Axial strain of a GaN well in an AlN/GaN superlattice

Question

A model GaN well in a coherent c-plane AlN/GaN superlattice is compressed in the plane and carries a polarisation field. Start from a stack matched to the barrier, with no axial load, bias or free charge. Predict sign and size of the change in the well's axial strain when, one at a time,

(a) the barrier, the well, or both are doubled in thickness;
(b) the stack is stretched until the well has no in-plane strain;
(c) a voltage is applied;
(d) sheets of electrons and holes are placed on the faces of the well;
(e) the stack is compressed along c;
(f) the permittivity of the well is raised;
(g) the piezoelectric constant e₃₃ of the well is raised;
(h) the crystal polarity is reversed.

1. Premises and conventions

The z axis is normal to the layers and points along the polar direction +c in both materials; "upper" means larger z. The layers are laterally infinite, static and at one fixed temperature. Indices w and b mark well and barrier.

The in-plane strain η is the same along x and y, the axial strain is ζ, and shear strains vanish. Positive strain is extension, measured from the material's state of zero stress and zero field. T is the axial stress, positive in tension. E and D are the z components of electric field and displacement. P is the spontaneous polarisation.

Each layer has the electric enthalpy density

H = (C₁₁ + C₁₂)η² + 2C₁₃ηζ + ½C₃₃ζ² − (P + 2e₃₁η + e₃₃ζ)E − ½εE²,

with constant coefficients. The C's are stiffnesses at fixed field, e₃₁ and e₃₃ are piezoelectric constants, and ε is the absolute permittivity along c at fixed strain (the clamped permittivity). From T = ∂H/∂ζ and D = −∂H/∂E,

T = 2C₁₃η + C₃₃ζ − e₃₃E,  (1)
D = P + 2e₃₁η + e₃₃ζ + εE.  (2)

The factors 2 count the two in-plane directions. The theory is linear: thicknesses keep their unstrained values, and (1) is taken as the whole axial stress, with no electrostrictive or Maxwell term.

There are no body forces, so T is the same throughout the stack. The interior of a layer holds no free charge, so by Gauss's law D is constant within it. Coherence makes η constant within it too. For given η, T and D, (1) and (2) are linear equations for ζ and E with determinant εC₃₃ + e₃₃² > 0. Hence ζ and E are uniform in each layer. The results below hold under these premises.

2. One layer at fixed D

Solve (2) for the field:

E = (D − P − 2e₃₁η − e₃₃ζ)/ε.

Insert this in (1) and collect the terms in ζ:

(C₃₃ + e₃₃²/ε)ζ = T − 2(C₁₃ + e₃₁e₃₃/ε)η + e₃₃(D − P)/ε.

Without axial load, T = 0,

ζ = [−2(C₁₃ + e₃₁e₃₃/ε)η + e₃₃(D − P)/ε]/(C₃₃ + e₃₃²/ε).  (3)

A load adds T to the numerator. The coupling enters in three places.

• The axial stiffness becomes C₃₃ᴰ = C₃₃ + e₃₃²/ε > C₃₃. At fixed D, a strain creates a field whose stress opposes that strain.
• The cross stiffness becomes C₁₃ᴰ = C₁₃ + e₃₁e₃₃/ε, which is below C₁₃ if e₃₁e₃₃ < 0.
• The term e₃₃(D − P)/ε strains the layer even at η = 0.

For a second form of the same result, define

d = e₃₃/C₃₃,  g = 2(e₃₁ − dC₁₃),  ε* = ε + e₃₃²/C₃₃,  P* = P + gη + dT.

Solve (1) for ζ and insert it in (2):

ζ = (T − 2C₁₃η)/C₃₃ + dE,  (4)
D = P* + ε*E.  (5)

So P* is the polarisation of the strained layer at zero field. The permittivity of a layer held in the plane but free along c is ε*, and d is its axial strain per unit field. In (4) the first term is the elastic part ζ_el and the second is the field part ζ_E = dE. Since εC₃₃ᴰ = ε*C₃₃, (3) gives ∂ζ/∂D = d/ε*, in agreement with (4) and (5).

3. The superlattice sets D

The thicknesses are L_w and L_b, the period is Λ = L_w + L_b, and r = L_w/L_b. A substrate fixes η_b. To first order, coherence gives η_w = η_b − f, where the misfit f is the fractional excess of the well's unstrained in-plane lattice constant over the barrier's.

Let U be the prescribed drop of electrostatic potential per period along +z. Let each well carry prescribed free sheet charges, +σ on its lower face and −σ on its upper face. Then

L_wE_w + L_bE_b = U,  D_w − D_b = σ.  (6)

With (5), the second condition reads

ε*_wE_w − ε*_bE_b = Δ,  where Δ = P*_b − P*_w + σ.

Eliminate E_b = (U − L_wE_w)/L_b:

E_w = (Δ + ε*_bU/L_b)/ε_s,  where ε_s = ε*_w + rε*_b.  (7)

From here on C₁₃, C₃₃, e₃₁, e₃₃ and ε without a layer index belong to the well. The displacement to be used in (3) is D_w = P*_w + ε*_wE_w. Equivalently, by (4),

ζ_w = (T − 2C₁₃η_w)/C₃₃ + d_w(Δ + ε*_bU/L_b)/ε_s.  (8)

Adding one constant to both P_w and P_b shifts D by that constant and leaves Δ, the fields and the strains unchanged.

For estimates, set ε*_b = ε*_w in (7). Then ε_s = ε*_wΛ/L_b and

E_w ≈ (L_b/Λ)Δ/ε*_w + U/Λ.  (9)

In this estimate the well takes the fraction L_b/Λ of the field step Δ/ε*_w, and the bias spreads evenly over the period.

4. Reference state

Compiled values: C₃₃ = 398 GPa for GaN, and C₃₃ = 388.5 GPa and C₁₃ = 98.9 GPa for AlN (Oses 2018). The static dielectric constant along c is 10.4 for GaN (Ioffe Institute) and 9.21 for AlN (Feneberg 2013). The model takes these stiffnesses as fixed-field values and these dielectric constants as the clamped ε/ε₀, with ε₀ the vacuum permittivity.

Assumed parameters:

• well: C₁₃ = 100 GPa, e₃₁ = −0.5 C/m², e₃₃ = 0.7 C/m², P = −0.03 C/m²;
• barrier: e₃₁ = −0.6 C/m², e₃₃ = 1.5 C/m², P = −0.09 C/m²;
• misfit: f = 0.025.

The numerical results below therefore belong to the model, not to the real materials.

Conditions: L_w = 2 nm and L_b = 4 nm, so L_b/Λ = 2/3. Further η_b = 0, η_w = −f, and T, U and σ are zero. The definitions of section 2 give:

quantity | well | barrier
d (pm/V) | 1.76 | 3.86
g (C/m²) | −1.35 | −1.96
ε*/ε₀ | 10.54 | 9.864
P* (C/m²) | 0.00379 | −0.0900

The polarisation step is Δ₀ = −0.0938 C/m², and ε_s/ε₀ = 15.47. By (7) and (6), E_w = −0.685 V/nm and E_b = +0.342 V/nm. By (5), D = −0.0601 C/m² in both layers.

First route, (3). Here C₁₃ᴰ = 96.20 GPa and C₃₃ᴰ = 403.3 GPa. The two terms of the numerator are 4.810 GPa and −0.229 GPa, so

ζ_w = 0.01136.

Second route, (8). Here ζ_el = 0.01256 and ζ_E = −0.00120, with sum 0.01136.

In-plane compression lengthens the well along c. The field points along −z and d_w > 0, so the field shortens it again, by 9.59 % of the elastic part. The stiffening C₃₃ᴰ/C₃₃ − 1 is smaller, 1.34 %, so it does not measure the size of the field part. The barrier has no elastic part, and its field stretches it by d_bE_b = 0.00132.

5. The changes

Below, ζ_el, ζ_E and ε_s stand for the well's reference values, and a prime marks the changed state. The change of the well's axial strain is δζ = ζ_w′ − ζ_w. By (4), at fixed η, T and d_w > 0, and as long as E_w stays negative, a weaker well field lengthens the well and a stronger one shortens it.

(a) Thicknesses

Reasoning. Neither ζ_el nor Δ contains a thickness. By (9) the field part scales as L_b/Λ. Doubling the barrier takes this fraction from 2/3 to 4/5, a factor 6/5. The well shortens, by δζ ≈ ζ_E/5 = −2.41 × 10⁻⁴. Doubling the well takes the fraction to 1/2, a factor 3/4. The well lengthens, by δζ ≈ −ζ_E/4 = +3.01 × 10⁻⁴. Doubling both leaves r unchanged, and δζ = 0.

Calculation. At U = 0, (8) gives

δζ = ζ_E(ε_s/ε_s′ − 1),  ε_s′ = ε*_w + r′ε*_b.

Barrier doubled: ε_s′/ε₀ = 13.01 and δζ = −2.28 × 10⁻⁴. Well doubled: ε_s′/ε₀ = 20.40 and δζ = +2.91 × 10⁻⁴.

Since ε_s grows with r, ζ_w rises monotonically with r. As r → 0 the barrier field vanishes and D → P*_b; (3) then gives ζ_w = 0.01079. As r → ∞ the well field vanishes and ζ_w → ζ_el = 0.01256. Every choice of thicknesses gives a strain between these two values.

At what thickness ratio does the well pass from one limit to the other? The plot shows ζ_w against r at η_w = −0.025 and T = U = σ = 0: the strain is halfway between the limits at r = ε*_w/ε*_b = 1.07, and the reference stack, r = 0.5, lies on the steep part of the curve. The estimate with the field (9) shares both limits and runs only slightly above the full result, because ε*_b is only a little smaller than ε*_w.

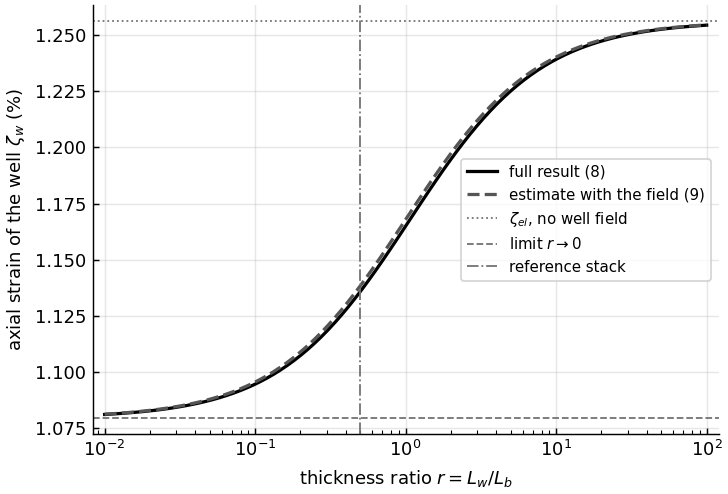

(b) In-plane stretch

Both in-plane strains rise by f, so that η_w′ = 0 and η_b′ = f. The stack stays coherent.

Reasoning. The elastic part disappears, so δζ ≈ −ζ_el = −0.0126. Both g are negative and |g_b| > |g_w|. The stretch thus lowers P*_b more than P*_w, and Δ becomes more negative. The well field grows, so the full change should exceed the estimate in magnitude.

Calculation. Differentiate (8) with respect to the common in-plane strain:

∂ζ_w/∂η = −2C₁₃/C₃₃ + d_w(g_b − g_w)/ε_s = −0.5104.

Multiplying by f gives δζ = −0.0128. The new strain is ζ_w′ = −0.00140. A well without in-plane strain is shorter along c than the unstrained crystal.

For a single layer the slope is −2C₁₃/C₃₃ = −0.5025 at fixed E and −2C₁₃ᴰ/C₃₃ᴰ = −0.4770 at fixed D. The superlattice slope lies below both, because d_w > 0 and g_b < g_w < 0. From (5) and (7),

∂D/∂η = (ε*_wg_b + rε*_bg_w)/ε_s = −1.77 C/m².

Multiplied by ∂ζ/∂D = d_w/ε*_w, this contributes −0.0333. Added to the fixed-D slope, it restores the superlattice slope.

(c) Bias

Apply U = 1 V per period.

Reasoning. A positive U adds a field along +z, against the built-in field of the well. The well lengthens. By (9) the added field is about U/Λ, so δζ ≈ d_wU/Λ = +2.93 × 10⁻⁴.

Calculation. From (8),

δζ = d_wε*_bU/(L_bε_s) = +2.80 × 10⁻⁴.

The well field becomes −0.525 V/nm. The ratio of result to estimate is ε*_bΛ/(L_bε*_w + L_wε*_b) = 0.956. It is below 1 because ε*_b < ε*_w: both layers receive the same added D, and the one with the larger permittivity takes the smaller added field. The response is linear in U, so the opposite bias shortens the well by the same amount.

(d) Screening

Place n = 1.0 × 10¹³ cm⁻² electrons on the upper face of each well and as many holes on the lower face. With q the elementary charge, σ = qn = 0.0160 C/m². U stays zero.

Reasoning. In the reference state E_w < 0 < E_b, so by Gauss's law the upper face carries positive bound charge. The electrons cancel part of it, and the holes do the same for the negative charge on the lower face. The field weakens and the well lengthens. By (9), δζ ≈ (2/3)d_wσ/ε*_w = +2.01 × 10⁻⁴.

Calculation. The sheets change Δ from Δ₀ to Δ₀ + σ, so

δζ = d_wσ/ε_s = −ζ_Eσ/|Δ₀| = +2.06 × 10⁻⁴.

They remove 17.1 % of the field part. At σ = |Δ₀|, that is n = 5.85 × 10¹³ cm⁻², both fields vanish and ζ_w = ζ_el. This density does not depend on the thicknesses, since Δ₀ does not.

(e) Axial load

Apply T = −1 GPa, with the in-plane strains held by the substrate and U = 0.

Reasoning. The elastic part gives δζ ≈ T/C₃₃ = −0.00251. The load also lowers each P* by d|T|. Since d_b > d_w, the barrier loses more polarisation than the well, and Δ becomes more negative. The stronger field shortens the well further. The well should therefore appear softer than C₃₃, although at fixed D it is stiffer.

Calculation. In (8), Δ changes by (d_b − d_w)T:

δζ = T[1/C₃₃ + d_w(d_b − d_w)/ε_s] = −0.00254.

The apparent modulus of the well is T/δζ = 393.8 GPa. This is below both C₃₃ = 398 GPa and C₃₃ᴰ = 403.3 GPa, as predicted.

The period as a whole is stiffened. At fixed U the field changes obey L_bδE_b = −L_wδE_w, with δE_w = (d_b − d_w)T/ε_s. Their contribution to the change of the period is

L_wd_wδE_w + L_bd_bδE_b = −L_w(d_b − d_w)²T/ε_s,

which is opposite in sign to T. The axial modulus of the period, T divided by its relative change of length, is 393.3 GPa with this term and 391.6 GPa without it.

(f) Permittivity of the well

Raise ε by the fraction k = 0.1, so that δε = kε.

Reasoning. Neither d_w nor Δ contains ε. The same polarisation step acts on a more polarisable stack, so the field weakens and the well lengthens. The well supplies about L_b/Λ = 2/3 of ε_s. Hence ε_s rises by about the fraction 2k/3, and δζ ≈ −(2k/3)ζ_E = +8.03 × 10⁻⁵.

Calculation. With ε_s′ = ε_s + δε,

δζ = −ζ_Eδε/(ε_s + δε) = +7.59 × 10⁻⁵.

As δε → ∞ the change saturates at −ζ_E. Correspondingly, (3) tends to the elastic result −2C₁₃η/C₃₃ as ε → ∞ at finite D.

(g) Piezoelectric constant of the well

Multiply the well's e₃₃ by 1 + k, with the same k.

Reasoning. At unchanged field, ζ_E is proportional to e₃₃. The well shortens, by δζ ≈ kζ_E = −1.20 × 10⁻⁴. Two indirect effects compete. The well is stretched along c, so a larger e₃₃ raises P*_w and strengthens the field. It also raises ε*_w, which weakens the field.

Calculation. From the definitions of section 2,

Δ′ = Δ₀ + 2kd_wC₁₃η_w,  ε_s′ = ε_s + (2k + k²)e₃₃²/C₃₃,

where d_w and e₃₃ keep their reference values. Then

ζ_E′/ζ_E = (1 + k)(Δ′/Δ₀)(ε_s/ε_s′).

The second factor is 1.0094 and the third is 0.9981. Their product exceeds 1, so the gain in polarisation outweighs the gain in permittivity. The result is δζ = −1.30 × 10⁻⁴, larger in magnitude than the estimate.

(h) Polarity

Invert the crystal in both layers, so that +c points along −z. Keep the z axis and the sign convention for U.

Reasoning. Under inversion the polar vector P and the third-rank piezoelectric tensor change sign. Stiffnesses and permittivities, of even rank, do not. The field reverses, but so does the constant that converts it into strain. Prediction: δζ = 0.

Calculation. The quantities d, g, P* and, at σ = 0, Δ change sign, while ε_s does not. Thus E_w′ = +0.685 V/nm and D′ = +0.0601 C/m². In (3) the products e₃₁e₃₃, e₃₃² and e₃₃(D − P) are unchanged, so ζ_w′ = ζ_w.

The bias term of (8) contains one factor d_w and no other factor that reverses. On the inverted stack the bias of (c) therefore gives δζ = −2.80 × 10⁻⁴. The two polarities have the same strain at zero bias and opposite responses to a bias.

6. Answer

change | estimated δζ | calculated δζ | new ζ_w
(a) barrier doubled | −2.41 × 10⁻⁴ | −2.28 × 10⁻⁴ | 0.01113
(a) well doubled | +3.01 × 10⁻⁴ | +2.91 × 10⁻⁴ | 0.01165
(a) both doubled | 0 | 0 | 0.01136
(b) stretched to η_w = 0 | −0.0126 | −0.0128 | −0.00140
(c) bias | +2.93 × 10⁻⁴ | +2.80 × 10⁻⁴ | 0.01164
(d) screening | +2.01 × 10⁻⁴ | +2.06 × 10⁻⁴ | 0.01156
(e) axial compression | −0.00251 | −0.00254 | 0.00882
(f) ε raised | +8.03 × 10⁻⁵ | +7.59 × 10⁻⁵ | 0.01143
(g) e₃₃ raised | −1.20 × 10⁻⁴ | −1.30 × 10⁻⁴ | 0.01123
(h) polarity reversed | 0 | 0 | 0.01136

Each non-zero estimate has the sign of the calculated change and lies within a tenth of it. Changes (b) and (e) act on the elastic part and are the two largest. Changes (a), (c), (d) and (f) leave η, T and d_w fixed, so for them δζ = d_wδE_w, with d_w = 1.76 pm/V.